# How heat tilts a Fowler-Nordheim plot

A WKB model sends electrons from a 400 K metal through a triangular oxide barrier, fixed at 2.5 eV. The graph plots $\ln(J/J_0)$, the warm current over the cold one, against inverse field $1/F$.

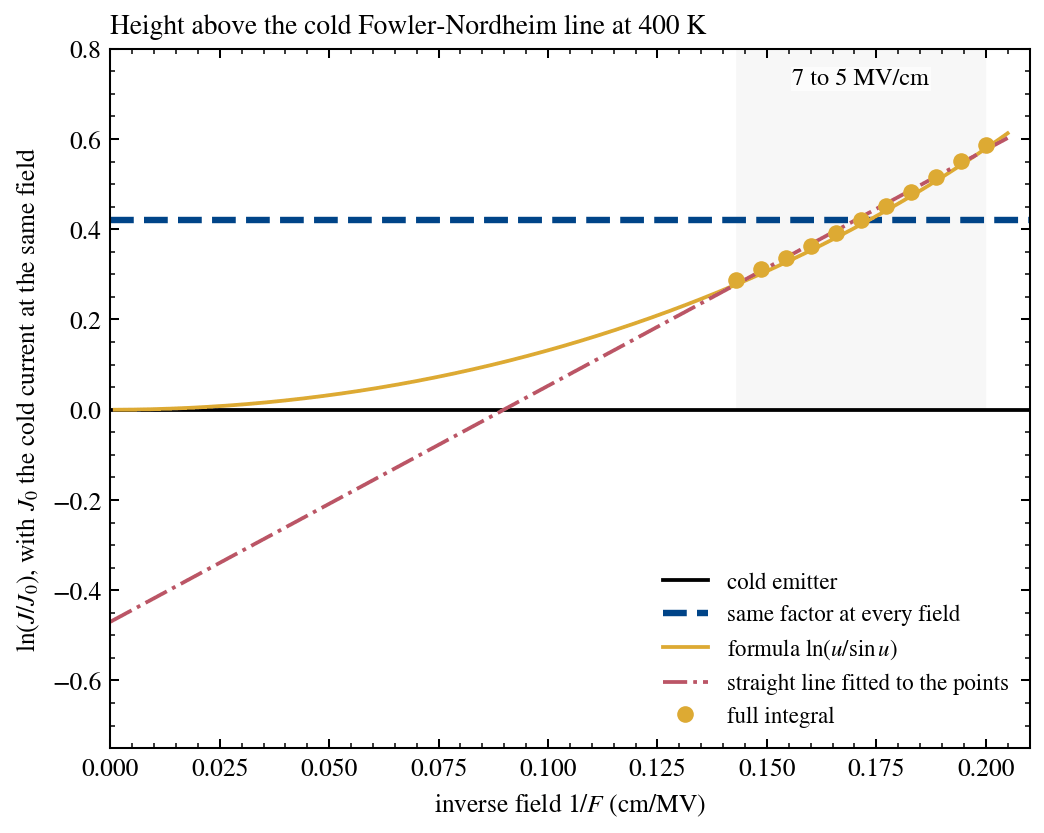

## Layer by layer

- **Solid black, at zero:** the cold emitter.
- **Dashed blue, horizontal at 0.42:** heating by one common factor. The height changes, the slope doesn't.
- **Yellow points, in the grey band at right (7 to 5 MV/cm):** the full integral, climbing from 0.29 to 0.59. Heat helps more at low field.
- **Dash-dotted salmon:** a straight fit to those points, extended left. It passes below black and meets the vertical axis between −0.4 and −0.6, nearer −0.4.
- **Solid yellow curve:** an analytic approximation. It follows the points, then flattens leftward onto black.

## What it means

The points add a slope of $0.30/0.057\approx5.3$ MV/cm to a cold slope of −135 MV/cm, making it 4% shallower. Since slope scales as barrier$^{3/2}$, the fitted barrier drops by two thirds of that, about 0.065 eV.

Exponentiate the salmon intercept: the fitted prefactor shrinks by over a third, though heat raises the current at every field drawn. Extrapolating an upward-curving trend as a straight line causes this.